\appendix
\section{Residual-to-solution error bound for a diffusion-informed network}

\subsection{Problem, conventions and statement}

Heat flows across a wafer that occupies $0\le x\le L$, with no variation of temperature along the wafer plane. Let $u(x,t)$ be the temperature rise above a fixed reference, $\kappa$ the thermal conductivity, $C$ the heat capacity per unit volume and $q(x,t)$ the heat released per unit volume and time. For constant $\kappa$ and $C$, Fourier's law and the energy balance give
\begin{equation}
\partial_t u=D\,\partial_x^2u+s,\qquad D=\frac{\kappa}{C},\qquad s=\frac{q}{C}.
\label{eq:heat}
\end{equation}
The initial profile and the face temperatures $u_0(t)$ and $u_L(t)$ are prescribed. The symbol $T$ denotes the final time, and $\xi=x/L$ is the reduced depth.

A diffusion-informed network is a parametrised function $\hat u(x,t)$ whose parameters are adjusted to reduce the residual
\begin{equation}
r=\partial_t\hat u-D\,\partial_x^2\hat u-s .
\label{eq:res}
\end{equation}
The residual follows from $\hat u$ and $s$ without knowledge of $u$. The error is $e=\hat u-u$. Subtracting Eq.~\eqref{eq:heat} from Eq.~\eqref{eq:res} shows that the error obeys a diffusion equation with the residual as its source:
\begin{equation}
\partial_t e=D\,\partial_x^2e+r .
\label{eq:err}
\end{equation}

All functions are real. The inner product and the norm are averages over the thickness,
\begin{equation}
\langle f,g\rangle=\frac1L\int_0^L fg\,dx,\qquad \|f\|=\langle f,f\rangle^{1/2}.
\label{eq:norm}
\end{equation}
With a single argument, $e(t)$ and $r(t)$ stand for whole profiles at time $t$. Thus $\|e(t)\|$ is a root-mean-square (rms) temperature error, and $\|r(t)\|$ is a temperature per unit time. Three premises are made.
\begin{enumerate}
\item[(P1)] The diffusivity $D$ is a positive constant, and the source $s$ is continuous and independent of $u$.
\item[(P2)] The network reproduces the Dirichlet data: $e(0,t)=e(L,t)=0$ for $0\le t\le T$.
\item[(P3)] The functions $u$ and $\hat u$ are continuous on $[0,L]\times[0,T]$. Their first time derivatives and their first and second space derivatives are continuous on $[0,L]\times(0,T]$, and $r$ extends continuously to $t=0$.
\end{enumerate}
Premise (P2) is met, whatever the parameters, by the form
\begin{equation}
\hat u=(1-\xi)\,u_0(t)+\xi\,u_L(t)+\xi(1-\xi)\,\mathcal N(x,t),
\label{eq:net}
\end{equation}
where $\mathcal N$ is the raw output of the network. If $\mathcal N$ is smooth and the face temperatures are continuously differentiable, this form also meets the conditions that (P3) places on $\hat u$ and $r$.

Under (P1)--(P3) the error obeys
\begin{equation}
\|e(T)\|\le B(T)\equiv\exp(-aT)\,\|e(0)\|+\int_0^T\exp[-a(T-t)]\,\|r(t)\|\,dt,
\label{eq:bound}
\end{equation}
with the rate
\begin{equation}
a=Dk^2=\frac{D\pi^2}{L^2},\qquad k=\frac{\pi}{L}.
\label{eq:rate}
\end{equation}
Every term of Eq.~\eqref{eq:bound} contains one norm, so the inequality is unchanged if the factor $1/L$ is dropped from Eq.~\eqref{eq:norm}. The two derivations below both start from Eq.~\eqref{eq:err}, and neither uses a result of the other.

\subsection{First derivation: an energy inequality}

The first route derives a differential inequality for the single number $\|e(t)\|$ and integrates it.

\paragraph{Balance of the squared error.}
For $t>0$, (P3) permits differentiation of $\|e\|^2$ under the integral sign. Inserting Eq.~\eqref{eq:err} and integrating once by parts gives
\begin{equation}
\frac12\frac{d}{dt}\|e\|^2=\frac DL\Big[e\,\partial_xe\Big]_0^L-D\,\|\partial_xe\|^2+\langle e,r\rangle .
\label{eq:balance}
\end{equation}
The bracket vanishes by (P2). The second term on the right cannot be positive, while the third can have either sign. To keep the damping in an inequality for $\|e\|$ alone, we bound the gradient term by the error itself.

\paragraph{Lower bound on the gradient.}
Let $f$ be continuously differentiable on $[0,L]$ with $f(0)=f(L)=0$, and let a prime denote $d/dx$. The function $p(x)=k\cot kx$ is finite inside the interval and satisfies $p'=-k^2-p^2$. Therefore $(pf^2)'=2pff'-(k^2+p^2)f^2$, and adding the square $(f'-pf)^2$ to this gives
\begin{equation}
f'^2-k^2f^2=(f'-pf)^2+(pf^2)' .
\label{eq:square}
\end{equation}
Integrate from $\eta$ to $L-\eta$, with $0<\eta<L/2$. The square contributes a non-negative amount, so
\begin{equation}
\int_\eta^{L-\eta}\big(f'^2-k^2f^2\big)\,dx\ge\Big[pf^2\Big]_\eta^{L-\eta}.
\label{eq:cut}
\end{equation}
Let $K$ be the maximum of $|f'|$. Because $f$ vanishes at both faces, the mean value theorem bounds $|f(\eta)|$ and $|f(L-\eta)|$ by $K\eta$. Each end term in Eq.~\eqref{eq:cut} is then at most $kK^2\eta^2/\sin k\eta$ in magnitude, which tends to zero with $\eta$. The limit is the Poincar\'e--Wirtinger inequality
\begin{equation}
\|f'\|^2\ge k^2\|f\|^2 ,
\label{eq:poincare}
\end{equation}
obtained here without a series expansion. By (P2) and (P3) it applies to $f=e(t)$ at every $t>0$.

\paragraph{Closing the inequality.}
The Cauchy--Schwarz inequality gives $\langle e,r\rangle\le\|e\|\,\|r\|$. With this and Eq.~\eqref{eq:poincare}, the balance \eqref{eq:balance} becomes
\begin{equation}
\frac12\frac{d}{dt}\|e\|^2\le-a\,\|e\|^2+\|e\|\,\|r\| .
\label{eq:closed}
\end{equation}
The norm may pass through zero, where it need not be differentiable and cannot be divided out. We therefore fix a constant temperature $\varepsilon>0$ and introduce
\begin{equation}
y(t)=\big(\|e(t)\|^2+\varepsilon^2\big)^{1/2}.
\end{equation}
This function is continuous on $[0,T]$, continuously differentiable for $t>0$, and no smaller than either $\varepsilon$ or $\|e\|$. The left side of Eq.~\eqref{eq:closed} equals $y\,dy/dt$, and $\|e\|^2=y^2-\varepsilon^2$. Division by $y$ gives
\begin{equation}
\frac{dy}{dt}\le-ay+a\,\frac{\varepsilon^2}{y}+\frac{\|e\|}{y}\,\|r\|\le-ay+a\varepsilon+\|r\| .
\label{eq:linear}
\end{equation}

\paragraph{Integration in time.}
Multiplication by the positive factor $\exp(at)$ preserves the inequality and turns it into
\begin{equation}
\frac{d}{dt}\big[\exp(at)\,y\big]\le\exp(at)\,\big(a\varepsilon+\|r\|\big).
\end{equation}
Integrate from a time $\delta>0$ to $T$ and let $\delta\to0$, which the continuity of $y$ and $\|r\|$ allows. After multiplication by $\exp(-aT)$ the result is
\begin{equation}
y(T)\le\exp(-aT)\,y(0)+\int_0^T\exp[-a(T-t)]\,\|r(t)\|\,dt+\varepsilon\,[1-\exp(-aT)] .
\end{equation}
This holds for every $\varepsilon>0$. As $\varepsilon\to0$, the last term vanishes, $y(T)$ tends to $\|e(T)\|$ and $y(0)$ tends to $\|e(0)\|$. What remains is Eq.~\eqref{eq:bound}, and the first derivation is complete.

\subsection{Second derivation: expansion in decaying modes}

The second route solves Eq.~\eqref{eq:err} for the error in terms of its initial value and the residual, and estimates the solution afterwards.

\paragraph{Basis.}
The functions
\begin{equation}
\phi_n(x)=\sqrt2\,\sin nkx,\qquad n=1,2,\dots,
\label{eq:basis}
\end{equation}
vanish at both faces and satisfy $D\phi_n''=-n^2a\,\phi_n$. They are orthonormal in the inner product \eqref{eq:norm}, and by the completeness theorem for Fourier sine series they form a basis of the square-integrable functions on $[0,L]$. For any such function $f$, Parseval's identity reads
\begin{equation}
\|f\|^2=\sum_{n=1}^\infty\langle f,\phi_n\rangle^2 .
\label{eq:parseval}
\end{equation}
Each partial sum is thus at most $\|f\|^2$, which is Bessel's inequality. Neither statement requires $f$ to vanish at the faces, so both apply to the residual as well as to the error. Define the amplitudes $e_n(t)=\langle e(t),\phi_n\rangle$ and $r_n(t)=\langle r(t),\phi_n\rangle$.

\paragraph{Equation for one amplitude.}
We project Eq.~\eqref{eq:err} on $\phi_n$, so that no infinite series has to be differentiated. Two integrations by parts give, for $t>0$,
\begin{equation}
\langle\partial_x^2e,\phi_n\rangle=\frac1L\Big[\phi_n\,\partial_xe-e\,\phi_n'\Big]_0^L+\langle e,\phi_n''\rangle .
\end{equation}
The first product in the bracket vanishes because $\phi_n$ is zero at the faces, and the second vanishes by (P2). Since $D$ is constant, it can be taken outside the inner product, and each amplitude obeys its own ordinary differential equation,
\begin{equation}
\frac{de_n}{dt}=-n^2a\,e_n+r_n .
\label{eq:mode}
\end{equation}
By (P3), $e_n$ and $r_n$ are continuous down to $t=0$. Variation of constants then gives
\begin{equation}
e_n(T)=\exp(-n^2aT)\,e_n(0)+\int_0^T\exp[-n^2a(T-t)]\,r_n(t)\,dt .
\label{eq:duhamel}
\end{equation}
This is an equality: the part of the residual that enters mode $n$ at time $t$ is damped at the rate $n^2a$ during the remaining time $T-t$.

\paragraph{Estimate for a finite number of modes.}
Collect the first $N$ amplitudes into vectors $\mathbf e_N=(e_1,\dots,e_N)$ and $\mathbf r_N=(r_1,\dots,r_N)$, and write $|\cdot|$ for the Euclidean length. Let $G_N(t)$ be the diagonal matrix with entries $\exp(-n^2at)$. Equation~\eqref{eq:duhamel} takes the form
\begin{equation}
\mathbf e_N(T)=G_N(T)\,\mathbf e_N(0)+\int_0^TG_N(T-t)\,\mathbf r_N(t)\,dt .
\label{eq:vector}
\end{equation}
For $t\ge0$ no diagonal entry exceeds the one with $n=1$. Hence, for any vector $\mathbf v$,
\begin{equation}
|G_N(t)\,\mathbf v|^2=\sum_{n=1}^N\exp(-2n^2at)\,v_n^2\le\exp(-2at)\,|\mathbf v|^2 .
\label{eq:contract}
\end{equation}
The length of a sum of vectors is at most the sum of their lengths, and the length of the integral of a continuous vector function is at most the integral of its length. Applying these two triangle inequalities to Eq.~\eqref{eq:vector}, and then Eq.~\eqref{eq:contract} to each term, yields
\begin{equation}
|\mathbf e_N(T)|\le\exp(-aT)\,|\mathbf e_N(0)|+\int_0^T\exp[-a(T-t)]\,|\mathbf r_N(t)|\,dt .
\end{equation}

\paragraph{Passage to all modes.}
Bessel's inequality gives $|\mathbf e_N(0)|\le\|e(0)\|$ and $|\mathbf r_N(t)|\le\|r(t)\|$. It follows that $|\mathbf e_N(T)|\le B(T)$, where the right side does not depend on $N$. By Eq.~\eqref{eq:parseval} the left side tends to $\|e(T)\|$ as $N\to\infty$. The limit is Eq.~\eqref{eq:bound}, and the second derivation is complete.

\subsection{Sharpness and two corollaries}

The bound is attained. For constants $A\ge0$ and $R\ge0$, take
\begin{equation}
e(x,t)=\Big\{A\exp(-at)+\frac Ra\,[1-\exp(-at)]\Big\}\,\phi_1(x).
\label{eq:sharp}
\end{equation}
Substitution in Eq.~\eqref{eq:err} gives $r=R\phi_1$, so that $\|e(0)\|=A$ and $\|r\|=R$. The expression in braces at $t=T$ equals both $\|e(T)\|$ and $B(T)$. The case $R=0$ shows that $a$ cannot be replaced by a larger rate, and the case $A=0$ shows that the residual term cannot be multiplied by a factor below one. In the first route this example makes the square in Eq.~\eqref{eq:square} vanish and makes $r$ parallel to $e$. In the second it occupies the slowest mode alone.

If $\|r(t)\|\le R$ throughout the interval, evaluation of the integral in Eq.~\eqref{eq:bound} gives
\begin{equation}
\|e(T)\|\le\exp(-aT)\,\|e(0)\|+\frac Ra\,[1-\exp(-aT)] .
\label{eq:uniform}
\end{equation}
The right side is a weighted mean of $\|e(0)\|$ and $R/a$, so the error does not exceed the larger of these two, however long the run. If instead the mean-square loss $\mathcal L=T^{-1}\int_0^T\|r\|^2dt$ is known, the Cauchy--Schwarz inequality in time gives
\begin{equation}
\|e(T)\|\le\exp(-aT)\,\|e(0)\|+\left[\frac{1-\exp(-2aT)}{2a}\,T\mathcal L\right]^{1/2}.
\label{eq:loss}
\end{equation}
For vanishing initial error and fixed $T$, halving this bound takes a fourfold reduction of the loss.

\subsection{What each route assumes}

\paragraph{Shared: no error at the faces.}
Both routes use (P2) to remove boundary terms, and the first uses it again in Eq.~\eqref{eq:poincare}. The premise cannot be dropped. A uniform offset $e=A>0$ has zero residual and constant norm $A$, whereas Eq.~\eqref{eq:bound} would require $A\le A\exp(-aT)$. Continuously differentiable face errors $b_0(t)$ and $b_L(t)$ can be included through the linear profile $\ell=(1-\xi)b_0+\xi b_L$. The difference $e-\ell$ vanishes at the faces and obeys Eq.~\eqref{eq:err} with the source $r-\partial_t\ell$. Either route applies to this difference, and the triangle inequality gives
\begin{equation}
\begin{split}
\|e(T)\|\le{}&\|\ell(T)\|+\exp(-aT)\,\|e(0)-\ell(0)\|\\
&+\int_0^T\exp[-a(T-t)]\,\|r-\partial_t\ell\|\,dt,
\end{split}
\end{equation}
where $\|\ell\|^2=(b_0^2+b_0b_L+b_L^2)/3$.

\paragraph{Shared: the mean-square norm.}
The balance \eqref{eq:balance} and Parseval's identity both rest on the inner product. Equation~\eqref{eq:bound} becomes false if the norm is read as the maximum over the thickness. For $A>0$ the error
\begin{equation}
e=A\Big[\exp(-at)\sin kx+\frac19\exp(-9at)\sin3kx\Big]
\end{equation}
has zero residual. Its initial slope is $\tfrac43Ak\cos^3kx$, so its initial maximum is $\tfrac89A$, at the midplane. At any $T>0$ the midplane value is $A[\exp(-aT)-\tfrac19\exp(-9aT)]$, which exceeds $\tfrac89A\exp(-aT)$.

\paragraph{Shared: the residual over the whole thickness.}
In both routes $\|r\|$ is an integral, and values at collocation points cannot replace it without a further premise. For an integer $M\ge2$, the error $e=A[1-\exp(-M^2at)]\,\phi_M$ starts from zero and has the residual $r=M^2aA\,\phi_M$. This residual vanishes at all grid points $x_j=jL/M$ at all times. Yet $\|e(T)\|$ is proportional to $|A|$ and can be made arbitrarily large.

\paragraph{First route: a lower bound on dissipation.}
Beyond the smoothness (P3), the energy argument needs the one-sided estimate \eqref{eq:closed}. It uses neither a complete set of modes nor superposition, so (P1) can be weakened. Consider
\begin{equation}
\partial_tu=\partial_x\big[D(x,t)\,\partial_xu\big]+s(x,t,u),
\end{equation}
with a continuously differentiable $D\ge D_{\min}>0$. Let the source be continuous and satisfy, for a constant $\lambda$ and all temperatures $v_1$ and $v_2$,
\begin{equation}
[s(x,t,v_1)-s(x,t,v_2)]\,(v_1-v_2)\le\lambda\,(v_1-v_2)^2 .
\end{equation}
Define the residual by inserting $\hat u$ in this equation, and keep (P2) and (P3). The gradient term in Eq.~\eqref{eq:balance} becomes $-\langle D\,\partial_xe,\partial_xe\rangle$, which is at most $-D_{\min}k^2\|e\|^2$. The difference of the sources adds at most $\lambda\|e\|^2$. Equation~\eqref{eq:closed} therefore holds with $a$ replaced by
\begin{equation}
a_*=\frac{D_{\min}\pi^2}{L^2}-\lambda .
\end{equation}
In Eq.~\eqref{eq:linear} the term $a\varepsilon$ becomes $|a_*|\varepsilon$, which still vanishes with $\varepsilon$. Thus Eq.~\eqref{eq:bound} holds with the rate $a_*$ of either sign, and it damps earlier errors when $a_*>0$.

\paragraph{Second route: a fixed orthonormal eigenbasis.}
The modal argument needs a linear error equation whose spatial operator has a complete orthonormal set of time-independent eigenfunctions. Premises (P1) and (P2) supply the set \eqref{eq:basis}. For a variable diffusivity the projected equation contains the matrix $\langle D\phi_m',\phi_n'\rangle$, which need not be diagonal. With $D=D_0(1+\xi)$, for example, the element between the first two modes is $-40D_0/(9L^2)$, and Eq.~\eqref{eq:mode} no longer holds.

In return for its stronger premise, the second route retains the sign and the decay rate of each mode, and so yields a tighter bound. Write $e_\perp=e-e_1\phi_1$ and $r_\perp=r-r_1\phi_1$. Let $m\ge2$ be an integer such that the amplitudes of $e(0)$ and $r(t)$ vanish for $1<n<m$; the choice $m=2$ imposes no condition. Repeating the estimate \eqref{eq:contract} on the modes $n\ge m$ replaces $a$ by $m^2a$. Since $\|e\|^2=e_1^2+\|e_\perp\|^2$, it follows that $\|e(T)\|\le S(T)$, where
\begin{equation}
\begin{split}
S(T)^2=e_1(T)^2+\Big\{&\exp(-m^2aT)\,\|e_\perp(0)\|\\
&+\int_0^T\exp[-m^2a(T-t)]\,\|r_\perp(t)\|\,dt\Big\}^2 .
\end{split}
\label{eq:split}
\end{equation}
Here $e_1(T)$ is computed from the initial error and the residual by Eq.~\eqref{eq:duhamel}. Replacing $e_1(0)$ and $r_1$ by their magnitudes and $m^2$ by one cannot decrease $S$. The triangle inequality for the two-component vectors $(|e_1(0)|,\|e_\perp(0)\|)$ and $(|r_1|,\|r_\perp\|)$, whose lengths are $\|e(0)\|$ and $\|r\|$, then shows that $S\le B$.

\subsection{The two bounds for a silicon wafer}

Take a silicon wafer of thickness $L=0.775$~mm with $\kappa=130$~W/(m\,K), a compiled value listed by the Ioffe Institute. The model treats $\kappa$ as constant and uses an assumed heat capacity $C=1.6$~J/(cm$^3$\,K). In this model $D=0.812$~cm$^2$/s, and the damping time in Eq.~\eqref{eq:bound} is $1/a=0.749$~ms.

The product $Cr$ is the imbalance of heating power per unit volume left by the network. For zero initial error, Eq.~\eqref{eq:uniform} keeps the rms error below a tolerance $\Delta$ provided that $C\|r\|\le\pi^2\kappa\Delta/L^2$ at all times. This threshold is independent of the assumed heat capacity. For $\Delta=0.1$~K it is 0.214~W/mm$^3$.

Now let the wafer start at $u=0$, hold both faces at $u=0$, and apply uniform heating $q=10$~W/mm$^3$ from $t=0$. The steady profile is $4U\xi(1-\xi)$, with the midplane rise $U=qL^2/(8\kappa)=5.78$~K. Introduce the reduced time $\tau=at$ and the constants $\sigma=8/\pi^2$ and $c=16\sqrt2/\pi^3$, so that $s=\sigma aU$. For odd $n$ the amplitudes of $4\xi(1-\xi)$ and of the constant $\sigma$ are $c/n^3$ and $c/n$, respectively; for even $n$ they vanish. The solution is therefore
\begin{equation}
u=U\Big[4\xi(1-\xi)-c\sum_{n\ \mathrm{odd}}\frac{\exp(-n^2\tau)}{n^3}\,\phi_n\Big].
\label{eq:solution}
\end{equation}
The series converges uniformly for $\tau\ge0$, and its differentiated series converge uniformly for $\tau$ above any positive value, so $u$ satisfies (P3).

As a model network, take Eq.~\eqref{eq:net} with a single hyperbolic-tangent unit,
\begin{equation}
\hat u=4U\xi(1-\xi)\,g(\tau),\qquad g(\tau)=\tanh w\tau,
\end{equation}
and an assumed weight $w=0.75$. The initial error and the face errors vanish. With a dot for $d/d\tau$, Eq.~\eqref{eq:res} gives
\begin{equation}
r=aU\big[4\xi(1-\xi)\,\dot g-\sigma(1-g)\big].
\end{equation}
The thickness averages of $4\xi(1-\xi)$ and of its square are $2/3$ and $8/15$. Hence
\begin{equation}
\begin{split}
\|r\|^2&=a^2U^2\Big[\frac8{15}\,\dot g^2-\frac43\,\sigma\dot g\,(1-g)+\sigma^2(1-g)^2\Big],\\
r_1&=aUc\,(\dot g-1+g),\qquad \|r_\perp\|^2=\|r\|^2-r_1^2 .
\end{split}
\end{equation}
The residual has no even modes, so Eq.~\eqref{eq:split} applies with $m=3$. Both $B$ and $S$ now follow by quadrature in time, without use of the solution. The error itself follows from Eq.~\eqref{eq:solution} and Parseval's identity:
\begin{equation}
\|e\|^2=U^2c^2\sum_{n\ \mathrm{odd}}\frac{[g-1+\exp(-n^2\tau)]^2}{n^6}.
\label{eq:true}
\end{equation}
Table~\ref{tab:wafer} compares the three quantities.

\begin{table}[ht]
\centering
\caption{Rms error of the model network, from the first 30 terms of Eq.~\eqref{eq:true}, with the mode-resolved bound $S$ and the bound $B$.}
\label{tab:wafer}
\begin{tabular}{ccccc}
\hline
$aT$ & $T$ (ms) & $\|e(T)\|$ (K) & $S(T)$ (K) & $B(T)$ (K)\\
\hline
$1/2$ & 0.374 & 0.179 & 0.211 & 0.633\\
$1$ & 0.749 & 0.060 & 0.089 & 0.762\\
$2$ & 1.50 & 0.171 & 0.172 & 0.553\\
\hline
\end{tabular}
\end{table}

At each listed time $\|e\|<S<B$, and $S$ is less than twice the error. At $aT=1$ the ratio $B/\|e\|$ is 12.7, whereas $S/\|e\|$ is 1.49. At each listed time, most of the gap between the bounds comes from two pieces of information that Eq.~\eqref{eq:bound} discards. First, the modes $n\ge3$ carry 77\% of $\|r\|^2$ at $t=0$; they decay at rates of at least $9a$, but $B$ damps them at the rate $a$. Second, $r_1$ changes sign between $\tau=0$ and $\tau=1$, so its contributions partly cancel in Eq.~\eqref{eq:duhamel}, while in $B$ they accumulate.

The reduced final time $aT$ is varied continuously in the figure, which shows the rms error and both bounds for the same wafer at fixed $q=10$~W/mm$^3$ and $w=0.75$. Near $aT=0.96$, where the cancellation is complete and $e_1(T)$ passes through zero, the error and $S$ both dip, whereas $B$ is close to its maximum. At later times $S$ nearly coincides with the error, while $B$ decays but stays well above it.

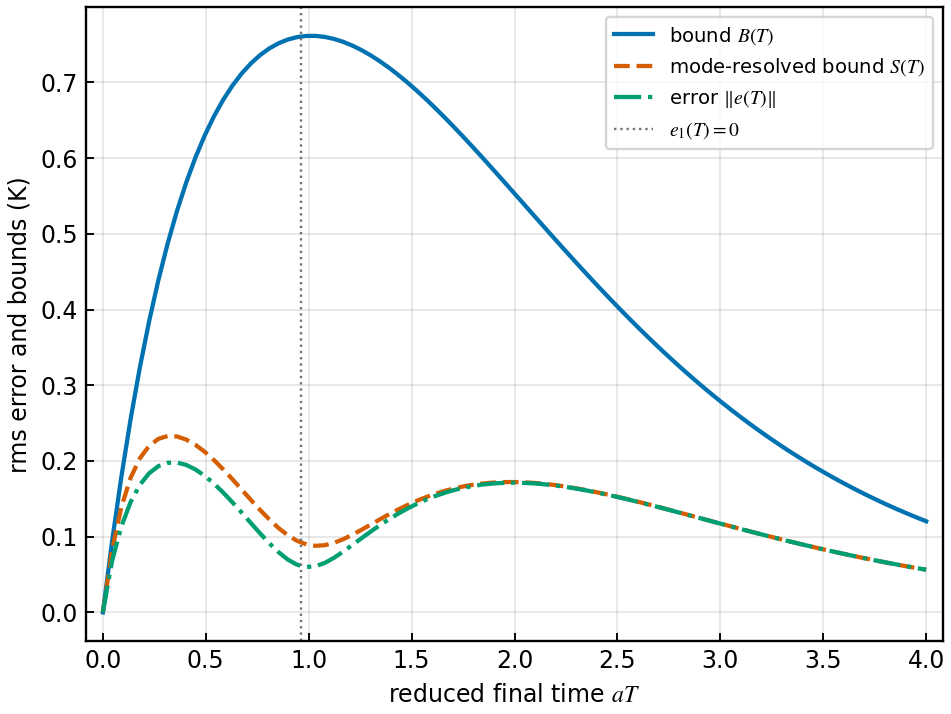

